\section*{Finite-size correction for the charging free energy of an ion}

\subsection*{Problem}

A Cl$^-$ ion is charged in a periodic cubic box of water of edge $L=3$~nm. Model the ion as a point charge $q=-e$ at the centre of a spherical cavity of radius $R<L/2$, and the water as a linear dielectric continuum. The local relative permittivity $\kappa(\mathbf r)$ is 1 in the cavity and $\varepsilon\ge 1$ outside it. Take the assumed values $R=0.2$~nm and $\varepsilon=80$; all numerical results belong to this model.

A uniform background of charge density $-q/L^3$ fills the whole cell, cavity included, and is switched on together with the ion. The electrostatic potential is periodic (conducting boundary conditions). Units are SI and energies are quoted per mole of ions, so the charge enters through
\begin{equation}
K=\frac{q^2}{4\pi\varepsilon_0}=138.935\ \mathrm{kJ\,nm\,mol^{-1}}.
\end{equation}
The reversible isothermal work of charging one cell is
\begin{equation}\label{eq:work}
W=\int_{\mathrm{cell}}\frac{|\mathbf D|^2}{2\varepsilon_0\kappa}\,\mathrm dV ,
\end{equation}
where $\mathbf D$ is the electric displacement. Define two charging free energies by subtracting different references from $W$ of the solvent-filled cell. For $\Delta G_{\mathrm{per}}$ the reference is the same periodic cell without solvent. For $\Delta G_{\mathrm{self}}$, which keeps the self term, it is an isolated ion in vacuum. The divergent energy of the point charge cancels in both differences.

\begin{enumerate}
\item[(a)] Find the self-energy of the ion with its images and background in the empty cell.
\item[(b)] Derive $\Delta G_{\mathrm{per}}$ through order $R^5/L^6$ and bound the remainder.
\item[(c)] Evaluate both free energies and their errors relative to an infinite box.
\item[(d)] A charging run in this box gives a made-up reading of $-285$~kJ/mol without the self term. Correct it. Then find, for each definition, the edge at which the uncorrected error falls to $1$~kJ/mol in magnitude.
\end{enumerate}

\subsection*{Solution}

At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsubsection*{Step 1. The potential in the empty cell}

Put the ion at the origin and write the potential of ion, images and background as $q\psi/4\pi\varepsilon_0$. Within the cell,
\begin{equation}\label{eq:poisson}
\nabla^2\psi=-4\pi\left[\delta(\mathbf r)-\frac{1}{L^3}\right],
\qquad \int_{\mathrm{cell}}\psi\,\mathrm dV=0 .
\end{equation}
The second condition fixes the additive constant, which does not affect the energy of a neutral cell.

\textbf{Predict.} Near the ion, $\psi$ begins with $1/r$. Which terms come next?

\medskip
Since $\nabla^2r^2=6$, the background requires the term $2\pi r^2/3L^3$. What remains is harmonic for $r<L$ and can be expanded in solid harmonics of degree $l$. The $l=0$ term is a constant, which on dimensional grounds we write as $\xi/L$. Inversion symmetry removes odd $l$. A quadratic form with cubic symmetry is a multiple of $r^2$, which is not harmonic, so $l=2$ is absent too. Hence
\begin{equation}\label{eq:split}
\psi=\psi_s(r)+h(\mathbf r),\qquad
\psi_s=\frac1r+\frac{\xi}{L}+\frac{2\pi r^2}{3L^3},
\end{equation}
where $h=h_4+h_6+\cdots$ averages to zero over each sphere about the ion with $r<L$.

\subsubsection*{Step 2. The self-energy}

\textbf{Predict.} The images repel the ion and the background attracts it. What is the sign of $\xi$?

\medskip
Ewald's method splits $\psi$ into a screened sum over images and a Fourier series. With screening parameter $\sqrt\pi/L$, integer triples $\mathbf n$ and $n=|\mathbf n|$, it gives
\begin{equation}
\psi=\sum_{\mathbf n}\frac{\operatorname{erfc}\left(\sqrt\pi\,|\mathbf r-\mathbf nL|/L\right)}{|\mathbf r-\mathbf nL|}
+\sum_{\mathbf n\ne0}\frac{\mathrm e^{-\pi n^2}}{\pi Ln^2}\cos\frac{2\pi\mathbf n\cdot\mathbf r}{L}-\frac1L .
\end{equation}
The last term cancels the cell average of the first sum. As $r\to0$, the $\mathbf n=0$ term minus $1/r$ tends to $-2/L$, so
\begin{equation}
\xi=\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}+\frac{\mathrm e^{-\pi n^2}}{\pi n^2}\right]-3=-2.837297.
\end{equation}
The number comes from the shells $n^2=1,\dots,6$, which hold 6, 12, 8, 6, 24 and 24 points. It is negative: the background wins.

The energy is half the integral of charge density times potential. The background contributes nothing to that integral because $\psi$ has zero mean. Removing the energy of the isolated ion leaves the answer to (a),
\begin{equation}\label{eq:self}
U=\frac{K\xi}{2L}=-65.70\ \mathrm{kJ\,mol^{-1}},
\qquad \Delta G_{\mathrm{self}}=\Delta G_{\mathrm{per}}+U .
\end{equation}

\subsubsection*{Step 3. Add the solvent}

Write $\mathbf D=q\mathbf g/4\pi$, so that Eq.~\eqref{eq:work} becomes $W=(K/8\pi)\int|\mathbf g|^2\kappa^{-1}\,\mathrm dV$. In the empty cell $\mathbf g$ equals $\mathbf g_0=-\nabla\psi$.

\textbf{Predict.} If $\mathbf g_0$ were purely radial at the cavity surface, how would the solvent change it?

\medskip
It would not change it. The field $\mathbf g_0$ satisfies Gauss's law and has a continuous normal component. With no tangential component, the continuity of the tangential electric field would hold as well. The actual tangential component comes from $h$, so we use $\mathbf g_0$ as a trial field and bound the error in Step 5.

With this trial field the energy density is unchanged inside the cavity and divided by $\varepsilon$ outside it. The trial free energy is therefore
\begin{equation}\label{eq:trial}
\Delta G_0=-\frac{K\eta}{2}\,\frac{1}{4\pi}\int_{\mathrm{out}}|\nabla\psi|^2\,\mathrm dV,
\qquad \eta=1-\frac1\varepsilon .
\end{equation}
Here ``out'' denotes the part of the cell outside the cavity, and ``in'' will denote the cavity.

\subsubsection*{Step 4. Integrate over the solvent}

\textbf{Predict.} The region is a cube with a spherical hole. Can the integral be found from $\psi$ in the hole and on its surface?

\medskip
It can. In Green's first identity the contributions of opposite cell faces cancel by periodicity, leaving
\begin{equation}
\int_{\mathrm{out}}|\nabla\psi|^2\,\mathrm dV
=-\oint_{r=R}\psi\,\partial_r\psi\,\mathrm dS-\int_{\mathrm{out}}\psi\,\nabla^2\psi\,\mathrm dV .
\end{equation}
By Eq.~\eqref{eq:poisson}, $\nabla^2\psi=4\pi/L^3$ outside the cavity, and the integral of $\psi$ outside is minus its integral inside. Insert Eq.~\eqref{eq:split}. Terms linear in $h$ vanish on angular integration, so
\begin{equation}
\frac1{4\pi}\int_{\mathrm{out}}|\nabla\psi|^2\,\mathrm dV=B-A ,
\end{equation}
with
\begin{equation}
\begin{aligned}
B&=-R^2\psi_s(R)\,\psi_s'(R)+\frac1{L^3}\int_{\mathrm{in}}\psi_s\,\mathrm dV,\\
A&=\frac1{4\pi}\oint_{r=R}h\,\partial_rh\,\mathrm dS=\frac1{4\pi}\int_{\mathrm{in}}|\nabla h|^2\,\mathrm dV\ge0 .
\end{aligned}
\end{equation}
Let $f=4\pi R^3/3L^3$ be the volume fraction of the cavity. Then $-R^2\psi_s'(R)=1-f$, and
\begin{equation}
\begin{aligned}
B&=(1-f)\left(\frac1R+\frac\xi L+\frac{f}{2R}\right)+\left(\frac{3f}{2R}+\frac{f\xi}{L}+\frac{3f^2}{10R}\right)\\
&=\frac1R+\frac\xi L+\frac fR-\frac{f^2}{5R}.
\end{aligned}
\end{equation}

To check this, differentiate at fixed $L$: $\mathrm dB/\mathrm dR=-(1-f)^2/R^2$. Enlarging the cavity removes a shell of solvent whose mean radial displacement is set by the enclosed charge $q(1-f)$, and the energy goes as its square. The two terms in $f$ thus come from the background inside the cavity.

\subsubsection*{Step 5. Bound the remainder}

\textbf{Predict.} The lowest term of $h$ varies as $r^4/L^5$. At what order in $R$ and $L$ can it change the free energy?

\medskip
The quantity $A$ is quadratic in $h$, which suggests $R^9/L^{10}$. To prove it, write the true field as $\mathbf g=\mathbf g_0+\mathbf b$. Both $\mathbf g$ and $\mathbf g_0$ obey Gauss's law with the same charges, so $\mathbf b$ is divergence-free. Integration by parts makes $\mathbf b$ orthogonal, over the cell, to the gradient of any periodic function without jumps. The field $\mathbf g/\kappa$ is such a gradient, being proportional to the electric field. Squaring $\mathbf g_0=\mathbf g-\mathbf b$ then gives
\begin{equation}
\begin{aligned}
\Delta G_{\mathrm{per}}&=\Delta G_0-\frac K2\,C,\\
C&=\frac1{4\pi}\int_{\mathrm{cell}}\frac{|\mathbf b|^2}{\kappa}\,\mathrm dV
=\frac1{4\pi}\int_{\mathrm{cell}}\frac{\mathbf b\cdot\nabla\psi}{\kappa}\,\mathrm dV .
\end{aligned}
\end{equation}
Define $u=\psi/\varepsilon$ outside the cavity and $u=\psi_s+h/\varepsilon-\eta\psi_s(R)$ inside. This function is periodic and has no jump at $r=R$, so $\nabla u$ is orthogonal to $\mathbf b$. The difference $\nabla\psi/\kappa-\nabla u$ is zero outside and $\eta\nabla h$ inside. The Cauchy--Schwarz inequality therefore gives
\begin{equation}
C=\frac{\eta}{4\pi}\int_{\mathrm{in}}\mathbf b\cdot\nabla h\,\mathrm dV\le\eta\sqrt{CA},
\qquad\text{so}\qquad 0\le C\le\eta^2A .
\end{equation}
Collect the terms and set $G_h=K(\eta A-C)/2$:
\begin{equation}\label{eq:result}
\boxed{\;\Delta G_{\mathrm{per}}=-\frac K2\left(1-\frac1\varepsilon\right)
\left[\frac1R+\frac\xi L+\frac{4\pi R^2}{3L^3}-\frac{16\pi^2R^5}{45L^6}\right]+G_h\;}
\end{equation}
Since $0\le\eta<1$, the remainder obeys $0\le G_h\le K\eta A/2$.

To bound $A$, expand the potentials of the images in Legendre polynomials. For $l\ge4$ the lattice sum converges absolutely, and
\begin{equation}
h_l=\frac{r^l}{L^{l+1}}\sum_{\mathbf n\ne0}\frac{P_l(\cos\gamma_{\mathbf n})}{n^{l+1}},
\end{equation}
where $\gamma_{\mathbf n}$ is the angle between $\mathbf r$ and $\mathbf n$. The cubic shell $\max_i|n_i|=m$ holds $24m^2+2$ points, each with $n\ge m$. Hence $\sum_{\mathbf n\ne0}n^{-l-1}\le Z$, where $Z=24\zeta(3)+2\zeta(5)=30.9$ and $\zeta$ is the Riemann zeta function.

Let angle brackets denote the mean over the sphere $r=R$. Because $\langle P_l^2\rangle=1/(2l+1)$, the triangle inequality gives $\langle h_l^2\rangle\le Z^2R^{2l}/[(2l+1)L^{2l+2}]$. Different degrees are orthogonal and $l/(2l+1)<1/2$, so summing a geometric series yields
\begin{equation}\label{eq:bound}
A=R\sum_{l=4,6,\dots}l\,\langle h_l^2\rangle\le\frac{Z^2}{2}\,\frac{R^9}{L^{10}}\,\frac{1}{1-(R/L)^4}.
\end{equation}
This completes (b). The result holds for any $\varepsilon\ge1$ and $R<L/2$, given a linear dielectric, a centred point charge, a periodic potential and a background that fills the whole cell.

\subsubsection*{Step 6. Put in the numbers}

As $L\to\infty$, Eq.~\eqref{eq:result} reduces to the Born free energy,
\begin{equation}
\Delta G_\infty=-\frac{K\eta}{2R}
=-\frac{68.599\ \mathrm{kJ\,nm\,mol^{-1}}}{0.2\ \mathrm{nm}}
=-343.00\ \mathrm{kJ\,mol^{-1}}.
\end{equation}

\textbf{Predict.} The cavity occupies a fraction $f=0.00124$ of the box. Is the relative finite-size error of that order, and does $\Delta G_{\mathrm{per}}$ lie above or below $\Delta G_\infty$?

\medskip
Multiply each term in the bracket of Eq.~\eqref{eq:result} by $-K\eta/2$:

\begin{center}
\begin{tabular}{lrr}
\hline
Term & Value ($\mathrm{nm^{-1}}$) & Contribution ($\mathrm{kJ\,mol^{-1}}$)\\
\hline
$1/R$ & $5.000$ & $-343.00$\\
$\xi/L$ & $-0.9458$ & $64.88$\\
$4\pi R^2/3L^3$ & $0.00621$ & $-0.426$\\
$-16\pi^2R^5/45L^6$ & $-1.54 \times 10^{-6}$ & $1.06 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:bound} limits $G_h$ to $2.8 \times 10^{-7}$~kJ/mol. This is smaller than the last entry, and we drop $G_h$ from here on. The sum is
\begin{equation}\label{eq:errper}
\begin{aligned}
\Delta G_{\mathrm{per}}&=-278.54\ \mathrm{kJ\,mol^{-1}},\\
\Delta G_{\mathrm{per}}-\Delta G_\infty&=+64.45\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}
The periodic value lies above the Born value by $18.8$\% of $|\Delta G_\infty|$. The leading relative error is $|\xi|R/L$, a ratio of lengths, and it is much larger than the volume fraction $f$.

\subsubsection*{Step 7. Keep the self term}

\textbf{Predict.} Compare $U$ in Eq.~\eqref{eq:self} with the second row of the table. What fraction of $U$ survives when the two are added?

\medskip
The sum is $(K\xi/2L)(1-\eta)$, so a fraction $1/\varepsilon$ survives. Adding $U$ to Eq.~\eqref{eq:result} gives
\begin{equation}\label{eq:residual}
\Delta G_{\mathrm{self}}-\Delta G_\infty=\frac{K\xi}{2\varepsilon L}
-\frac{K\eta}{2}\left[\frac{4\pi R^2}{3L^3}-\frac{16\pi^2R^5}{45L^6}\right].
\end{equation}
The leading residual at large $L$ is the self-energy screened by the solvent, here $-0.821$~kJ/mol. The cavity terms add $-0.426$~kJ/mol, which completes (c):
\begin{equation}\label{eq:errself}
\begin{aligned}
\Delta G_{\mathrm{self}}&=-344.24\ \mathrm{kJ\,mol^{-1}},\\
\Delta G_{\mathrm{self}}-\Delta G_\infty&=-1.25\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}

\textbf{Predict.} Would the residual vanish for $\varepsilon\to\infty$?

\medskip
It would not. The first term of Eq.~\eqref{eq:residual} disappears, but $\eta\to1$ and the cavity terms remain. For finite $\varepsilon$, the $1/L$ and $1/L^3$ terms are equal at
\begin{equation}
L_*=R\sqrt{\frac{4\pi(\varepsilon-1)}{3|\xi|}}=2.16\ \mathrm{nm}.
\end{equation}
In the given box the $1/L^3$ term is $(L_*/L)^2=0.52$ times the $1/L$ term, or about half of it.

A constant factor of $\varepsilon-1=79$ separates the errors of $\Delta G_{\mathrm{per}}$ and $\Delta G_{\mathrm{self}}$ in large boxes, where both fall as $1/L$; the figure shows their magnitudes against $L$ for $R=0.2$~nm and $\varepsilon=80$. In small boxes the gap narrows, because the cavity terms lift the error of $\Delta G_{\mathrm{self}}$ above the screened self-energy and dominate it below $L_*$. The two errors cross the tolerance of $1$~kJ/mol at very different edges, which we find in Step 8.

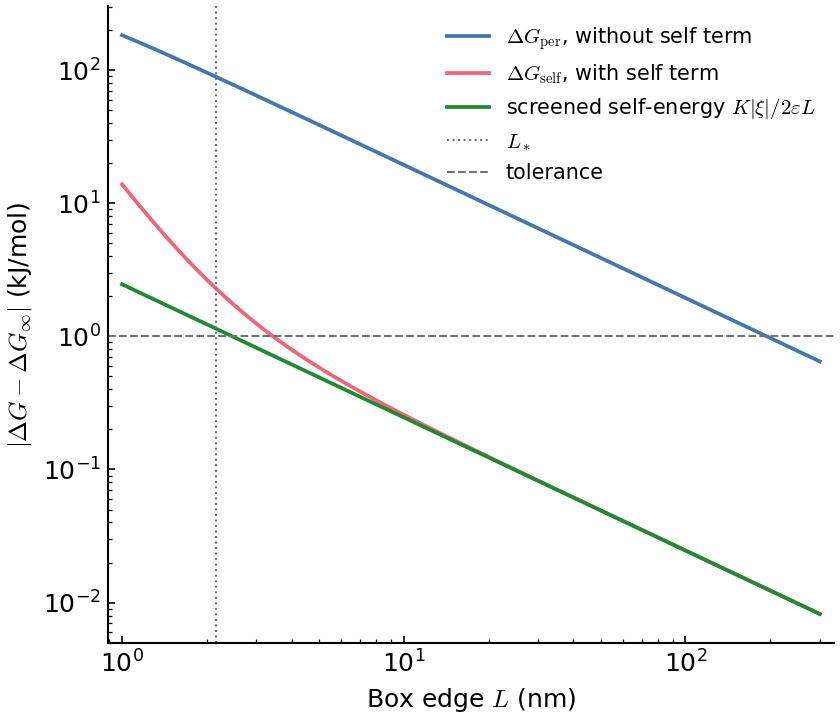

\subsubsection*{Step 8. Correct the reading}

\textbf{Predict.} Which error should be subtracted from the reading, that of Eq.~\eqref{eq:errper} or that of Eq.~\eqref{eq:errself}?

\medskip
The reading omits the self term, so Eq.~\eqref{eq:errper} applies. On the premise that the run has the size dependence of the model, its infinite-box value is
\begin{equation}
\left(-285-64.45\right)\mathrm{kJ\,mol^{-1}}=-349.45\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
Reported with the self term, the same run would read $-350.70$~kJ/mol. Subtracting the error in Eq.~\eqref{eq:errself} from that number gives the same corrected value.

Finally, set the magnitude of each error equal to $1$~kJ/mol and solve for an edge larger than the given one. Without the self term, Eq.~\eqref{eq:result} requires $L=195$~nm. With it, Eq.~\eqref{eq:residual} requires $L=3.44$~nm. In this model, keeping the self term therefore reaches the tolerance in a cell whose volume is smaller by a factor of $1.8 \times 10^{5}$.